\section*{How the slip ring under a gold ball responds}

A gold ball of radius $R$ touches an aluminium pad under a constant normal force $P$. Ultrasound adds a tangential force of amplitude $Q<\mu P$, where $\mu$ is the friction coefficient. Slip reaches a ring $c<r<a$ at the edge of the contact. \textbf{The question:} if one of $Q$, $P$, $\mu$ or $R$ is multiplied by 1.2 and the others are held, does the ring area grow or shrink, and by how much?

\subsection*{Premises}

Both metals are isotropic, elastic half-spaces near the contact, with $a\ll R$ and a pad much thicker than $a$. The motion is quasi-static. Friction acts along the tangential force, and coupling between normal and tangential displacements is neglected. Hertz's law then gives
\begin{equation}
p(r)=p_0\sqrt{1-\frac{r^2}{a^2}},\qquad p_0=\frac{3P}{2\pi a^2},\qquad a^3=\frac{3PR}{4E^*},
\end{equation}
where $E^*$ is the contact modulus, defined by $1/E^*=\sum(1-\nu^2)/E$ over the two metals, with Young's modulus $E$ and Poisson's ratio $\nu$.

\subsection*{Where does slip stop?}

\textbf{Predict:} does slip start at the centre or at the edge?

The pressure, and with it the friction limit $\mu p$, falls to zero at the edge, so slip starts there. Try the traction $\mu p$ over the whole contact, reduced inside $r<c$:
\begin{equation}
q(r)=\frac{\mu p_0}{a}\left[\sqrt{a^2-r^2}-\sqrt{c^2-r^2}\right]\quad (r<c).
\end{equation}
The tangential displacement at a surface point is a sum over chords through that point, with a weight that depends on chord direction alone. Along a chord at distance $d<c$ from the centre, the traction integrates to
\begin{equation}
\frac{\pi\mu p_0}{2a}\left[(a^2-d^2)-(c^2-d^2)\right]=\frac{\pi\mu p_0}{2a}(a^2-c^2).
\end{equation}
The distance $d$ has cancelled. The disc $r<c$ therefore moves uniformly, as sticking requires, and there $q<\mu p$. Integrating the traction over the contact gives $Q=\mu P(1-c^3/a^3)$, hence
\begin{equation}
c=a(1-\varphi)^{1/3},\qquad \varphi=\frac{Q}{\mu P}.
\end{equation}
On reversal from $+Q$ to $-Q$, the force change is $2Q$ and the available traction change is $2\mu p$. The factors of two cancel, so slip reaches the same $c$ at the opposite peak.

\subsection*{Predict by reasoning}

The ring area is
\begin{equation}
A=\pi(a^2-c^2)=\pi a^2\left[1-(1-\varphi)^{2/3}\right].
\end{equation}
Choose a sign for each change before reading on.

\begin{itemize}
\item \textbf{More $Q$:} $a$ stays fixed and $c$ falls. The ring grows.
\item \textbf{More $\mu$:} $a$ stays fixed and $c$ rises. The ring shrinks.
\item \textbf{More $R$:} $c/a$ stays fixed and $a$ rises. The ring grows.
\item \textbf{More $P$:} both radii rise. Which wins?
\end{itemize}

For the last case, write $a^3=\kappa P$ and $c^3=\kappa(P-Q/\mu)$, with $\kappa=3R/(4E^*)$. Both cubes gain the same amount. The square of a radius is the $2/3$ power of its cube, a concave function, so the smaller cube gains more: $c^2$ rises faster than $a^2$. The contact grows while its slip ring shrinks.

\subsection*{Predict the size}

For small changes, define the logarithmic slope
\begin{equation}
s=\frac{d\ln[1-(1-\varphi)^{2/3}]}{d\ln\varphi}
=\frac{2\varphi}{3(1-\varphi)^{1/3}\left[1-(1-\varphi)^{2/3}\right]}.
\end{equation}
Since $a^2\propto(PR)^{2/3}$,
\begin{equation}
\frac{dA}{A}=s\frac{dQ}{Q}-s\frac{d\mu}{\mu}+\left(\frac23-s\right)\frac{dP}{P}+\frac23\frac{dR}{R}.
\end{equation}

\subsection*{Calculate}

Take $P=10$ µN, $Q=2.0$ µN, $R=25$ µm and an assumed $\mu=0.4$. Each cubic metal is replaced by an isotropic solid with its Hill-average moduli (the mean of the Voigt and Reuss averages), from compiled room-temperature elastic constants (Blaschke). This gives $E^*=43.6$ GPa, $a=163$ nm and $c=129$ nm. The elastic premise must hold up to $p_0=0.180$ GPa.

The starting ring area is $0.0308$ µm$^2$, with $\varphi=0.500$ and $s=1.13$. \textbf{Predict} the four percentages from $s$, then compare with the full formula:

\begin{center}
\begin{tabular}{lccc}
Multiplied by 1.2 & New $c/a$ & Linear estimate of $\Delta A/A$ (\%) & Full $\Delta A/A$ (\%)\\
\hline
$Q$ & $0.737$ & $22.7$ & $23.5$\\
$P$ & $0.836$ & $-9.4$ & $-7.9$\\
$\mu$ & $0.836$ & $-22.7$ & $-18.4$\\
$R$ & $0.794$ & $13.3$ & $12.9$
\end{tabular}
\end{center}

\textbf{Last check:} why do $P$ and $\mu$ give the same $c/a$ but different areas? Both enter $\varphi$ through the product $\mu P$, but $P$ also enlarges the contact. The ring after the force change is larger than the ring after the friction change by the factor $1.2^{2/3}=1.13$. The modulus $E^*$ sets the ring's area in µm$^2$ and cancels from every percentage in the table.

The ring grows with $Q$ and $R$ but shrinks with $P$ and $\mu$, as the full formula shows when each quantity is multiplied in turn and the others keep their starting values, $P=10$ µN, $Q=2.0$ µN, $R=25$ µm and $\mu=0.4$. All four curves of relative ring area meet where the factor is 1. To the right of that point the curve for $P$ stays above the one for $\mu$, because a larger force also enlarges the contact.

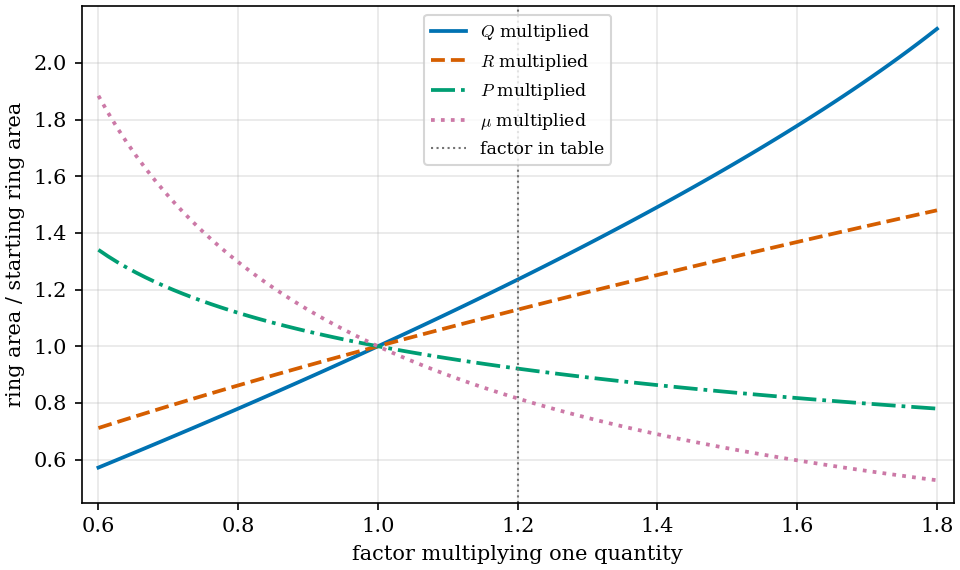

